# Notes: what moves the axis temperature of an F₂-fed channel?

**Question.** A long cylindrical channel fed with F₂ takes 50 W/cm of electrical power, and its wall is held at 300 K. I change one thing at a time:

1. the power per length is doubled;
2. the channel radius is halved;
3. the wall is warmed to 350 K;
4. the gas is replaced by one that conducts twice as well at every temperature;
5. the same heat is released in the inner half of the radius.

In which direction does the axis temperature move, and how far?

## Premises and the relation I need

The channel is steady and axisymmetric. Heat leaves by radial conduction alone, and the gas at the wall has the wall temperature $T_w$. A fraction $f$ of the power per length $P'$ heats the gas, uniformly over the cross-section except in change 5. The conductivity follows

$$k(T)=k_r\left(\frac{T}{T_r}\right)^{s},\qquad s>0,$$

where $T_r$ is a fixed reference temperature, set to the starting wall temperature of 300 K. For the model gas I take the assumed values $f$ = 0.3, $k_r$ = 0.03 W/(m K) and $s$ = 0.7. The temperatures below are therefore the model's.

The heat released inside radius $r$ must cross that radius:

$$-2\pi r\,k\,\frac{dT}{dr}=fP'\,\frac{r^2}{R^2}.$$

I divide by $2\pi r$ and integrate from the axis to the wall:

$$\int_{T_w}^{T_0}k\,dT=\frac{fP'}{2\pi R^2}\int_0^R r\,dr=\frac{fP'}{4\pi}.$$

With the power law inserted, this becomes

$$\left(\frac{T_0}{T_r}\right)^{s+1}=\left(\frac{T_w}{T_r}\right)^{s+1}+(s+1)\Lambda,\qquad \Lambda=\frac{fP'}{4\pi k_rT_r}.$$

Writing $k_w=k(T_w)$, I can put the same result as

$$T_0^{\,s+1}=T_w^{\,s+1}+\frac{(s+1)\,T_w^{\,s}fP'}{4\pi k_w}.$$

For the starting state, $\Lambda$ = 13.3 and $T_0$ = 1924 K.

**A bound for quick predictions.** Suppose a change multiplies $\Lambda$ by $m$ while the wall stays at $T_r$. The right-hand side goes from $1+(s+1)\Lambda$ to $1+m(s+1)\Lambda$. The latter differs from $m[1+(s+1)\Lambda]$ by $1-m$. So for $m>1$ the axis temperature rises by a factor smaller than $m^{1/(s+1)}$. For $m<1$ it falls, but its factor stays above $m^{1/(s+1)}$. The wall term, which does not scale with $m$, softens the response both ways.

## Change 1: double the power

**Reasoning.** More heat must cross the same gas, so the axis gets hotter. Hotter gas conducts better, so the temperature does not double. Here $m=2$, and the bound puts the factor below 1.503.

**Calculation.** $T_0$ becomes 2856 K, a factor of 1.485.

## Change 2: halve the radius

**Reasoning.** I first have to say what stays fixed. If it is $P'$, the flux at a given $r/R$ doubles, while the path to the wall halves. The two cancel, and the axis temperature stays put. If it is the power per volume, $P'$ falls with the cross-section to one quarter. Then $m=1/4$ and the axis cools, with a factor above 0.442.

**Calculation.** At fixed $P'$ the radius cancels in the integral above, so the shift is zero. At fixed power per volume, $T_0$ becomes 913.3 K, a factor of 0.475.

## Change 3: warm the wall

**Reasoning.** My first impulse is to add the wall's rise of 50 K to the axis. But the heat load fixes the integral of $k$ over temperature, not the temperature difference. Warming the wall removes a slice at the cold end of that integral, where $k$ is low. An equal contribution must be added at the hot end, where $k$ is high, and there a thinner slice suffices. The axis warms by less than the wall.

For the size, I differentiate the relation at fixed $\Lambda$:

$$\frac{dT_0}{dT_w}=\left(\frac{T_w}{T_0}\right)^{s}.$$

At the start this slope is 0.272. It grows as the wall warms, because

$$\left(\frac{T_0}{T_w}\right)^{s+1}=1+(s+1)\Lambda\left(\frac{T_r}{T_w}\right)^{s+1}$$

falls. The starting slope times the wall's rise, 13.6 K, is thus a lower bound.

**Calculation.** The full relation gives a rise of 14.4 K.

**A trap I want on record.** In the form with $k_w$, the conductivity must be taken at the new wall temperature. The ratio $T_w^s/k_w=T_r^s/k_r$ then stays constant. If I raise $T_w$ and leave $k_w$ at its old value, the rise comes out as 135 K, more than the wall's own. That number belongs to another gas, whose conductivity is lower at every temperature by the factor $(T_r/T_w)^s$.

## Change 4: double the conductivity

**Reasoning.** With $s$ unchanged, doubling $k_r$ halves $\Lambda$, just as halving the power would. The axis cools, and with $m=1/2$ the factor stays above 0.665. If I doubled the power as well, $\Lambda$ would return to its starting value and the shift would vanish.

**Calculation.** $T_0$ becomes 1311 K, a factor of 0.682.

## Change 5: release the heat nearer the axis

**Reasoning.** Let the same $fP'$ be released uniformly inside a core of radius $a$, with no heating between $a$ and $R$. The heat now crosses the outer ring in full, instead of being partly released there. The axis must get hotter, even though the power is unchanged.

For the size, the core contributes $fP'/(4\pi)$ to the conductivity integral, whatever its radius. The ring adds

$$\int_a^R\frac{fP'}{2\pi r}\,dr=\frac{fP'}{2\pi}\ln\frac Ra.$$

The source term is therefore multiplied by

$$m=1+2\ln\frac Ra.$$

For $a=R/2$ this is 2.39. It exceeds 2, so the change must heat the axis more than doubling the power does. The bound puts the temperature factor below 1.67.

**Calculation.** $T_0$ becomes 3162 K, a factor of 1.64.

The plot below shows the temperature across the channel for the starting state at 50 W/cm, for twice that power, and for the starting power released within $R/2$, all in the model gas with the wall at 300 K. Releasing the heat in the core gives the hottest axis, but farther out its profile drops below the one for doubled power.

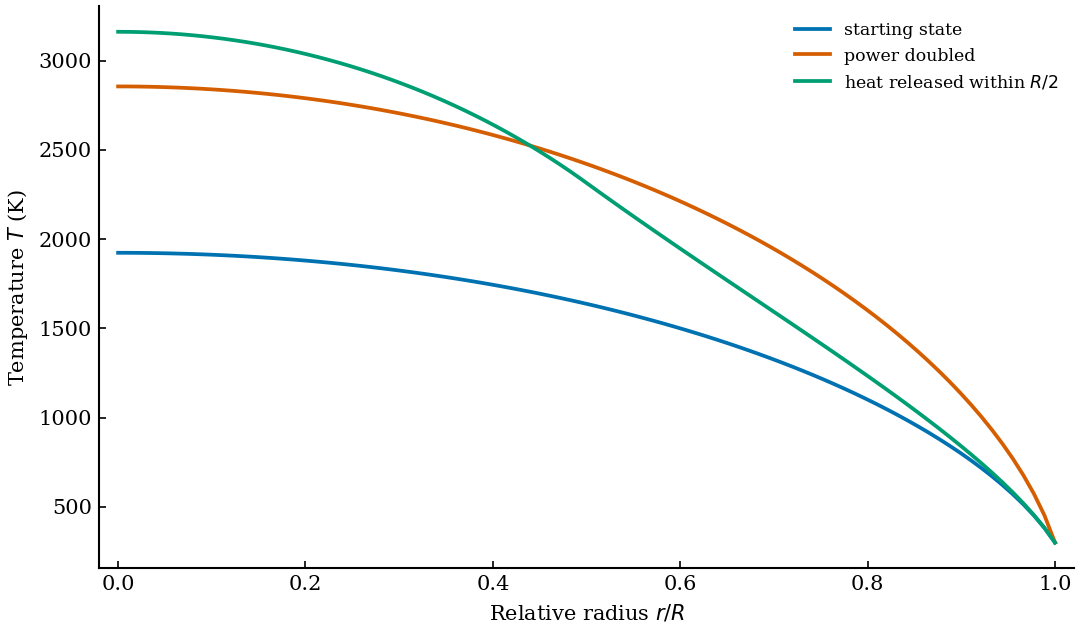

This also sharpens change 2. At fixed $P'$ the radius drops out as long as the heating keeps its shape in $r/R$. If the core radius $a$ is fixed and the wall is moved inward towards it, $\ln(R/a)$ shrinks and the axis cools.

## Summary of the responses

| Change | Predicted sign | New $T_0$ (K) | Shift (K) |
|---|---|---:|---:|
| Power per length doubled | up | 2856 | 932 |
| Radius halved, $P'$ fixed | none | 1924 | 0 |
| Radius halved, power per volume fixed | down | 913.3 | −1010 |
| Wall warmed to 350 K | up, less than the wall | 1938 | 14.4 |
| Conductivity doubled | down | 1311 | −612 |
| Heat released within $R/2$ | up, more than for doubled power | 3162 | 1240 |